Hydrogen purity for the reduction of TiCl₄ to Ti: enthalpy and entropy from threshold readings

1. Model and conventions

A gaseous metal halide is reduced by hydrogen:

MXₙ(g) + (n/2) H₂(g) → M(s) + n HX(g).   (1)

For M = Ti, X = Cl and n = 4 this reads TiCl₄ + 2 H₂ → Ti + 4 HCl.

Premises:
(a) Gas and solid share one temperature T.
(b) The gases are ideal.
(c) The solid is the pure metal, with activity 1 and a chemical potential independent of pressure.
(d) Gas and bulk solid contain the four species of (1) and no others.
(e) The standard reaction enthalpy ΔH° and entropy ΔS° do not depend on T. Section 11 relaxes this premise.

Reaction quantities are products minus reactants, per mole of metal, and ΔG° = ΔH° − TΔS°. R is the gas constant. The standard pressure is p° = 1 bar, and the reduced partial pressures are

P_M = p(MXₙ)/p°,  P_H = p(H₂)/p°,  P_X = p(HX)/p°.

The impurity of the hydrogen is the ratio x = P_X/P_H, quoted in parts per million (ppm). A figure after ± is one standard uncertainty. Errors are propagated to first order.

2. The purity criterion

Each gas has the chemical potential μ = μ° + RT ln P. An advance dξ of reaction (1) changes the Gibbs energy by ΔG dξ, with

ΔG = μ(M) + n μ(HX) − μ(MXₙ) − (n/2) μ(H₂) = ΔG° + RT ln Q,   (2)

Q = P_Xⁿ / [P_M P_H^(n/2)].

At constant temperature and total pressure a spontaneous change lowers the Gibbs energy. Deposition, dξ > 0, therefore requires

Q < K,  K = exp(−ΔG°/RT).   (3)

For Q > K the allowed direction is etching of the metal by HX. Condition (3) is necessary for growth; it fixes a direction and no rate.

Insert P_X = x P_H. Then Q = xⁿ P_H^(n/2)/P_M, and (3) becomes

x < x* = (K P_M)^(1/n) / √P_H.   (4)

The threshold x* is the largest impurity ratio compatible with deposition. For n = 4, doubling it takes 16 times the halide pressure, or one quarter of the hydrogen pressure. More hydrogen of the same purity works against deposition: the HX that comes with it raises the numerator of Q as P_Hⁿ, while the denominator grows as P_H^(n/2).

In atomic layer deposition, halide and hydrogen arrive in separate pulses. Treat each pulse as a reservoir of fixed partial pressures, and let the purges exchange no matter with the surface. Per metal atom deposited, the halide pulse supplies one MXₙ and takes up ν molecules of HX at reduced pressure P_A. The hydrogen pulse supplies n/2 molecules of H₂ and takes up n − ν molecules of HX at P_B.

In a steady cycle the surface returns to its initial state, so the free energies of the adsorbed intermediates cancel. What remains is (2), with n ln P_X replaced by ν ln P_A + (n − ν) ln P_B. Growth over a cycle requires

P_A^ν P_B^(n−ν) / [P_M P_H^(n/2)] < K.   (5)

The constant is the same K. For ν = 0, condition (5) is (4), with P_M taken from the halide pulse and with P_H and x taken from the hydrogen pulse.

3. The data and the problem

A Ti film is held at temperature T in a stream with p(TiCl₄) = 100 Pa and p(H₂) = 1000 Pa. HCl is metered into the stream, and the gas at the film is taken to have the metered composition. The ratio x at which the film neither gains nor loses mass is recorded and identified with x*.

The readings are made for this exercise and rounded to two figures. Whatever is inferred from them belongs to the model of section 1 and is no measured property of titanium or its chlorides.

Run | T (K) | x* (ppm)
1 | 600 | 0.62
2 | 650 | 2.6
3 | 700 | 9.7
4 | 750 | 33
5 | 800 | 77
6 | 850 | 190

Errors that change from run to run:
• ln x* scatters by s = 0.04, rounding included.
• The temperature scatters by σ_T = 2 K.

Calibration errors, common to all six runs:
• The logarithm of the HCl ratio is off by ε_x, with standard uncertainty 0.10.
• The logarithm of the TiCl₄ pressure is off by ε_M, with standard uncertainty 0.05.
• The logarithm of the H₂ pressure is off by ε_H, with standard uncertainty 0.02.
• The thermometer is off by τ, with standard uncertainty σ_τ = 3 K.

Each error is defined as reading minus true value. All are taken as independent and normally distributed, with zero mean.

Find ΔH° and ΔS° with their uncertainties. From them find the purity required at a process temperature T_p = 550 K, and the lowest temperature at which hydrogen with x₀ = 1 ppm of HCl permits deposition. In both cases the pressures are those of the data series.

4. Reduction to a straight line

At threshold Q = K. Each run thus gives one value of ln K:

y = 4 ln x* + 2 ln P_H − ln P_M.   (6)

Put u = 1/T and θ = ΔH°/R. By premise (e) the model is a line:

y = ΔS°/R − θu.   (7)

A single temperature gives one combination of the two unknowns, namely ΔG° at that temperature. Separating ΔH° from ΔS° takes at least two temperatures.

Both coordinates of a point carry errors. The departure of a point from the line is y − ΔS°/R + θ/T. Errors δ ln x* and δT change it by

4 δ ln x* − θ δT/T².

The two terms are independent, so their variances add. Run i has the variance and weight

σ_i² = 16 s² + (θ σ_T/T_i²)²,  w_i = 1/σ_i².   (8)

The factor 16 is n²: an error in ln x* enters ln K fourfold. The temperature term falls as T⁻⁴, so the hotter runs weigh more.

The weights contain the unknown θ. Take a first value from the two end points,

θ₀ = (y₆ − y₁)/(u₁ − u₆) = 4.67 × 10⁴ K,

use it in (8), and hold the weights fixed from here on.

Run | y_i | σ_i | w_i
1 | -59.48 | 0.305 | 10.8
2 | -53.74 | 0.273 | 13.4
3 | -48.48 | 0.249 | 16.1
4 | -43.58 | 0.231 | 18.8
5 | -40.19 | 0.217 | 21.3
6 | -36.58 | 0.206 | 23.6

5. Weighted least squares

All sums run over the six runs. Define

W = Σ w_i,  ū = Σ w_i u_i/W,  d_i = u_i − ū,  D = Σ w_i d_i².

By construction Σ w_i d_i = 0. Write the line about the centre ū of the data:

ŷ(u) = y_c − θ(u − ū).   (9)

Minimise χ² = Σ w_i (y_i − y_c + θd_i)². Its derivatives with respect to y_c and θ vanish when

Σ w_i y_i − W y_c = 0,  Σ w_i d_i y_i + Dθ = 0.

The cross terms have dropped out because Σ w_i d_i = 0. Hence

y_c = Σ w_i y_i/W,  θ = −Σ w_i d_i y_i/D.   (10)

Comparison of (9) with (7) gives the parameters:

ΔH° = Rθ,  ΔS° = R(y_c + θū).   (11)

The data give W = 104, ū = 0.001356 K⁻¹ and D = 2.58 × 10⁻⁶ K⁻². The central temperature is T_c = 1/ū = 737 K. Then y_c = -45.01 and θ = 4.691 × 10⁴ K, so that

ΔH° = 390.0 kJ/mol,  ΔS° = 154.8 J/(mol K).

The model reaction is endothermic. K rises with T, and so does the tolerated HCl ratio.

The normalised residuals (y_i − ŷ(u_i))/σ_i of runs 1 to 6 are 0.30, -0.70, -0.32, 1.52, -0.78 and -0.03. Their squares add up to χ² = 3.6. With six points and two parameters, normal errors give χ² a mean of 4 and a standard deviation of √8. The value found lies within one standard deviation of the mean, so the line and the stated scatter are consistent with the readings.

6. How the scatter carries through

The estimates (10) are linear in the y_i. Changes δy_i produce

δy_c = Σ w_i δy_i/W,  δθ = −Σ w_i d_i δy_i/D.   (12)

For independent δy_i of variance 1/w_i,

var(y_c) = Σ w_i/W² = 1/W,
var(θ) = Σ w_i d_i²/D² = 1/D,
cov(y_c, θ) = −Σ w_i d_i/(WD) = 0.

Height and slope at the centre are uncorrelated. Through (11),

σ(ΔH°) = R/√D = 5.2 kJ/mol,
σ(ΔS°) = R √(1/W + ū²/D) = 7.1 J/(mol K),
cov(ΔH°, ΔS°) = R²ū/D.   (13)

The correlation coefficient of enthalpy and entropy is

ρ = 1/√[1 + D/(Wū²)] = 0.993.

It is set by the temperatures and weights. The entropy is the intercept at u = 0, a distance ū from the centre of points whose weighted spread √(D/W) is 12 % of ū. An error δθ in the slope shifts ΔH° by R δθ and ΔS° by Rū δθ. The two shifts cancel in ΔH° − T_c ΔS°.

The Gibbs energy at the centre is therefore free of the slope error:

ΔG°(T_c) = −RT_c y_c = 275.9 kJ/mol,

with a scatter uncertainty RT_c/√W = 0.60 kJ/mol, less than a fifth of σ(ΔH°).

At any other temperature, (9) gives

var ŷ(u) = 1/W + (u − ū)²/D.   (14)

This is least at T_c. The second term is the price of moving away from the centre.

7. How the calibration errors carry through

Calibration errors are common to all runs, so they enter (12) as a fixed pattern δy_i. Each shift below is the inferred value minus the true one.

Gauges. By (6), the three scale errors move every y_i by the same amount,

κ = 4ε_x + 2ε_H − ε_M.

Equation (12) gives δy_c = κ and δθ = 0, hence

δΔH° = 0,  δΔS° = Rκ.   (15)

The residuals stay as they were. A gauge error cannot be detected through χ², and these data cannot distinguish it from a change of entropy. Its standard uncertainty is

σ_κ = √[16 σ²(ε_x) + 4 σ²(ε_H) + σ²(ε_M)] = 0.405.

Thermometer. A reading T_i belongs to the true temperature T_i − τ. To first order in τ,

y_i = ΔS°/R − θ/(T_i − τ) = ΔS°/R − θu_i − θτu_i².

The pattern is δy_i = −θτu_i². Insert u_i² = ū² + 2ūd_i + d_i² in (12), and define D₃ = Σ w_i d_i³, here 2.45 × 10⁻¹⁰ K⁻³:

δy_c = −θτ(ū² + D/W),  δθ = θτ(2ū + D₃/D).   (16)

Through (11),

δΔH° = ΔH° τ (2ū + D₃/D),
δΔS° = ΔH° τ (ū² − D/W + ūD₃/D).   (17)

For these data both brackets are positive: a thermometer that reads high makes both parameters come out too large. The fitted line as a whole moves by

δŷ(u) = −θτL(u),  L(u) = ū² + D/W + (2ū + D₃/D)(u − ū).   (18)

Replace κ and τ by their standard uncertainties and add the three independent sources in quadrature:

Source | in ΔH° (kJ/mol) | in ΔS° (J/(mol K))
Scatter | 5.2 | 7.1
Gauges | 0 | 3.4
Thermometer | 3.3 | 2.3
Total | 6.1 | 8.2

The inferred parameters of the model are

ΔH° = (390.0 ± 6.1) kJ/mol,
ΔS° = (154.8 ± 8.2) J/(mol K).

Scatter is the largest single contribution to each.

8. The purity required at the process temperature

Take the process temperature and pressures as true values, without errors of their own. Premise (e) is taken to hold down to T_p, which lies below the range of the readings. From (4) with n = 4,

ln x* = ¼ ŷ(u) + ¼ ln P_M − ½ ln P_H.   (19)

The variance of ŷ collects (14), the gauge term and (18):

V(u) = 1/W + (u − ū)²/D + σ_κ² + [θ σ_τ L(u)]²,   (20)

σ(ln x*) = ¼ √V(u).

The fourth root in (4) undoes the factor 4 by which the errors of x* entered ln K.

Quantity | at T_c | at T_p
T (K) | 737 | 550
ln K | -45.01 | -66.67
x* (ppm) | 23.1 | 0.103
σ(ln x*), scatter | 0.025 | 0.076
σ(ln x*), gauges | 0.101 | 0.101
σ(ln x*), thermometer | 0.066 | 0.111
σ(ln x*), total | 0.123 | 0.169

At T_p the standard Gibbs energy is positive, ΔG° = 305 kJ/mol, and K = 1.1 × 10⁻²⁹. Deposition is nevertheless allowed for

x < 0.10 ppm,

a limit known to within a factor of 1.18 at one standard uncertainty. A specification set two standard uncertainties lower in ln x* is x < 0.073 ppm. For normal errors, a specification set by this rule lies below the true threshold of the model with probability 97.7 %.

Three consequences of (20):

• The covariance is needed. Treating the scatter errors of ΔH° and ΔS° in (13) as independent would replace (14) by 1/W + (ū² + u²)/D. At T_p this overstates the scatter uncertainty by a factor of 4.7.

• Repetition has a floor. Running the series m times multiplies W, D and D₃ by m. The scatter variance falls as 1/m, while σ_κ and L(u) stay the same. At T_p the calibration terms together already exceed the scatter, and σ(ln x*) cannot fall below 0.150 by repetition.

• Gauge errors can cancel. If the process gas is judged with the gauges of the data series, the measured Q and the inferred K carry the same factor exp(κ). It drops out of the comparison Q < K, and σ_κ² then leaves (20).

9. The lowest temperature for a given purity

Hydrogen with the impurity ratio x₀ fixes

ln Q₀ = 4 ln x₀ + 2 ln P_H − ln P_M.

Deposition requires ŷ(u) > ln Q₀. Since θ > 0, ŷ falls with u, and the condition is T > T_min, where

1/T_min = u₀ = ū + (y_c − ln Q₀)/θ.   (21)

An error δŷ of the line at u₀ moves the crossing by δu₀ = δŷ/θ. With δT = −T² δu,

δT_min = −T_min² δŷ/θ,  σ(T_min) = T_min² √V(u₀)/θ.   (22)

For x₀ = 1 ppm,

T_min = (615.8 ± 4.7) K.

This lies between the temperatures of runs 1 and 2, so it is an interpolation. It exceeds T_p: at the process temperature, this gas is on the etching side of (3).

The six readings are compared with the fitted threshold (19) in the plot against T, at p(TiCl₄) = 100 Pa and p(H₂) = 1000 Pa; the lower curve is the specification, two total standard uncertainties lower in ln x*. Deposition is allowed below the threshold curve and etching above it. The level x₀ = 1 ppm crosses the threshold at T_min = 615.8 K, within the range of the readings, while x* = 0.10 ppm at T_p = 550 K is an extrapolation.

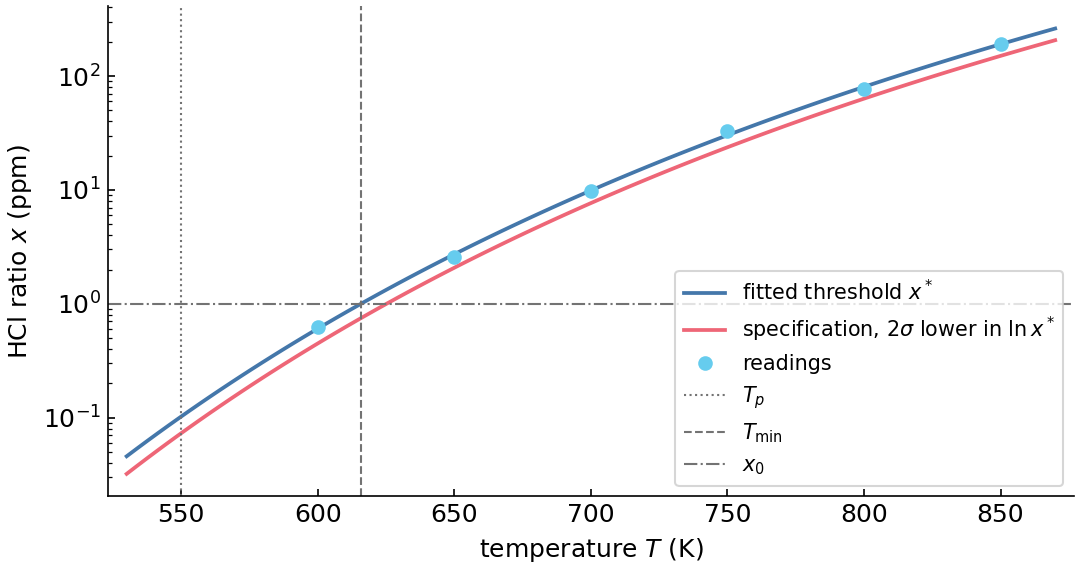

10. The HCl made by the reaction

The ratio x in (4) counts all HCl at the surface, including that released by deposition. Consider a closed, rigid, isothermal volume filled with TiCl₄ and H₂ at initial reduced pressures P_M and P_H, with initial ratio x₀ < x*. Here x* is the threshold (4) at these initial pressures. After a fraction f of the TiCl₄ has been reduced,

Q(f) = (x₀P_H + 4fP_M)⁴ / [P_M (1 − f)(P_H − 2fP_M)²].

The numerator rises with f and the denominator falls. Deposition can therefore proceed up to the single root of Q(f) = K. For f > 0 the denominator is below its initial value P_M P_H², so up to that root

(x₀P_H + 4fP_M)⁴ < K P_M P_H² = (x*P_H)⁴.

Take the fourth root:

f < (x* − x₀) P_H/(4P_M).   (23)

The number of Ti atoms deposited per H₂ molecule supplied is fP_M/P_H, which is less than (x* − x₀)/4. The purity threshold thus also limits the yield, even for hydrogen that starts free of HCl.

At T_p with x₀ = 0, the bound is f < 2.6 × 10⁻⁷. The root of Q(f) = K agrees with this bound to better than one part in 10⁵.

Assume a model layer of N_s = 10¹⁵ Ti atoms per cm². Depositing it from such gas fillings takes more than 4N_s/x* molecules of H₂ per unit area, that is, more than 650 mol/m². Both bounds are proportional to x* or to its inverse, so their logarithms carry the uncertainty 0.17 found in section 8.

11. What the readings say about the heat capacity

Relax premise (e) by allowing a constant reaction heat capacity ΔC_p°, so that ΔH°(T) = ΔH°(T_c) + ΔC_p°(T − T_c). Integrate the van 't Hoff equation d ln K/dT = ΔH°/(RT²) from T_c:

ln K = ΔS°(T_c)/R − ΔH°(T_c) u/R + γ g(u),   (24)

γ = ΔC_p°/R,  g(u) = u/ū − 1 − ln(u/ū).

The constant and linear parts of g can be absorbed in the line. Remove them, with g_i = g(u_i):

g⊥(u) = g(u) − Σ w_i g_i/W − (u − ū) Σ w_i d_i g_i/D.

Then Σ w_i g⊥(u_i) = 0 and Σ w_i d_i g⊥(u_i) = 0. In a fit of y_c − θ(u − ū) + γ g⊥(u), the three normal equations decouple. The coefficients y_c and θ keep the values (10), and the third is uncorrelated with them:

γ = Σ w_i g⊥(u_i) y_i/E,  var(γ) = 1/E,  E = Σ w_i g⊥(u_i)².   (25)

The readings give E = 0.00359 and, counting scatter alone,

ΔC_p° = (−30 ± 140) J/(mol K).

The value lies within one standard uncertainty of zero. The six readings resolve no curvature and leave the sign of ΔC_p° open.

Freeing γ adds γ g⊥(u) to the predicted ln K and g⊥(u)²/E to the variance (14). At T_p the threshold moves from 0.103 ppm to 0.0996 ppm, a shift smaller than its scatter uncertainty. That uncertainty in ln x* grows from 0.076 to 0.154. The smaller figure applies to the model with ΔC_p° = 0 as a premise, the larger to the model in which the same six readings must also determine ΔC_p°.